Grain-boundary reduction of electronic heat conduction: a cancellation trap at large a

Setting and conventions

A model metal line has grains of size D = 15 nm and is held at 300 K. Three parameters are assumed: a background electron mean free path L = 10 nm, a reflection parameter r = 0.95, and an electronic thermal conductivity without grain boundaries k_e0 = 100 W/(m K). All numerical results belong to this model.

The Mayadas-Shatzkes ratio is

k_e/k_e0 = 1 − 3a/2 + 3a² − 3a³ ln(1 + 1/a), with a = (L/D) r/(1 − r).

Here ln is the natural logarithm. The assumed values give a = 12.667.

Wrong attempt (this calculation contains an error)

Step 1. The polynomial part is 1 − 3a/2 + 3a² = 463.33333.

Step 2. The logarithm is taken from a lookup table with four decimals: ln(1 + 1/a) = 0.0760.

Step 3. The last term is 3a³ × 0.0760 = 463.36356.

Step 4. Subtraction gives k_e/k_e0 = −0.0302, hence k_e = −3.02 W/(m K). This answer is wrong.

The symptom

The conductivity is negative, so heat would flow from cold to hot. The derivation below shows that the ratio must lie between 0 and 3/(4a), which here is 0.0592. The attempt falls outside this interval.

The faulty line

The fault is in step 2. The formula is right, but its logarithm was rounded before being multiplied by a large factor. To eight decimals the logarithm is 0.07598591, so the table value is too large by δ = 1.41 × 10⁻⁵. The factor 3a³ = 6096.9 turns this into a shift of the ratio by

−3a³δ = −0.0859.

Steps 1 and 3 produce two large numbers that nearly cancel. The rounding error survives the subtraction and exceeds the ratio being sought.

At what a does a fixed error in the logarithm outgrow the ratio itself? The plot compares the exact ratio with the size of the shift, 3a³δ, as a varies and δ is held at 1.41 × 10⁻⁵. The ratio falls while the shift rises steeply, and the curves cross slightly below the model line's a = 12.7.

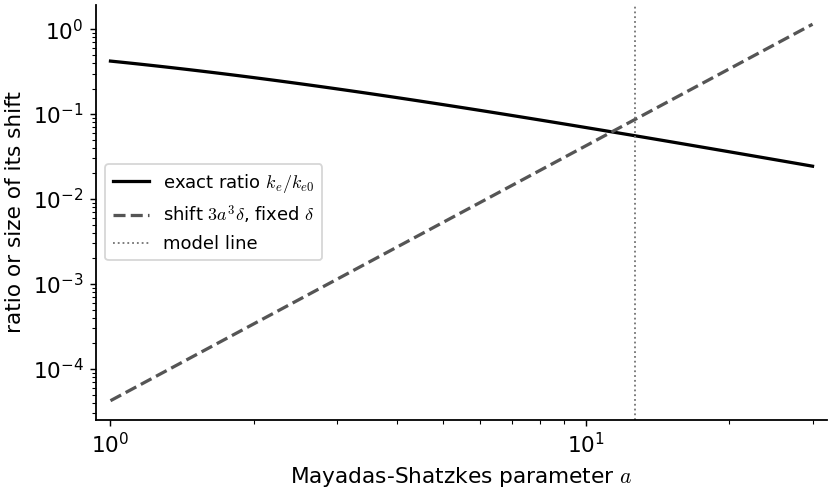

Mended derivation

Take a degenerate electron gas with a spherical Fermi surface, Fermi speed v_F and a background relaxation time τ = L/v_F. Let τ be the same for all heat-carrying electrons, and work to leading order in k_B T/E_F, where E_F is the Fermi energy. The grain boundaries are planes perpendicular to the heat flow. Let μ be the cosine of the angle between an electron's velocity and the heat flow.

A boundary reflects an electron elastically from μ to −μ. Its energy is unchanged, but its contribution to the heat current changes sign. The model assigns this process the relaxation rate

1/τ_b = (v_F/D) [r/(1 − r)] / |μ|,

which also defines the parameter r. Adding the background rate gives

1/τ* = (1/τ)(1 + a/|μ|), so τ* = τ |μ|/(|μ| + a).

With C_e the electronic heat capacity per volume, the conductivity is k_e = C_e v_F² ⟨μ²τ*⟩, where the brackets denote the average over all directions. Without boundaries it is k_e0 = C_e v_F² τ/3. Both hemispheres contribute equally, so

k_e/k_e0 = 3 ∫₀¹ μ³/(μ + a) dμ.

The integrand is positive for μ > 0 and smaller than μ³/a. This proves 0 < k_e/k_e0 < 3/(4a) for a > 0.

Polynomial division gives

μ³/(μ + a) = μ² − aμ + a² − a³/(μ + a),

and integrating term by term returns the closed form. For a > 1, expand 1/(μ + a) in powers of μ/a instead:

k_e/k_e0 = 3/(4a) − 3/(5a²) + 3/(6a³) − 3/(7a⁴) + …

The large terms have now cancelled algebraically, before any number is inserted. The series alternates and its terms shrink, so the truncation error is smaller than the first omitted term.

For the model line, the first four terms give

0.05921 − 0.00374 + 0.00025 − 0.00002 = 0.05570.

The first omitted term, 3/(8a⁵), is 1.2 × 10⁻⁶. The mended result is therefore k_e/k_e0 = 0.0557 and k_e = 5.57 W/(m K).

Size of the error

Quantity: wrong attempt; mended result
k_e/k_e0: −0.0302; 0.0557
k_e in W/(m K): −3.02; 5.57

The attempt is too low by 8.59 W/(m K), which is 154 % of the mended value.

A guard for the calculation

For a ≤ 1, use the closed form: an error δ in the logarithm changes the ratio by at most 3|δ|. For a > 1, sum the series until the next term is below the required absolute tolerance.

If the closed form is kept for this line, with every other operation unrounded, a relative error of at most 1 % requires |δ| ≤ 9.1 × 10⁻⁸. The four-decimal table misses this limit by a factor of 154.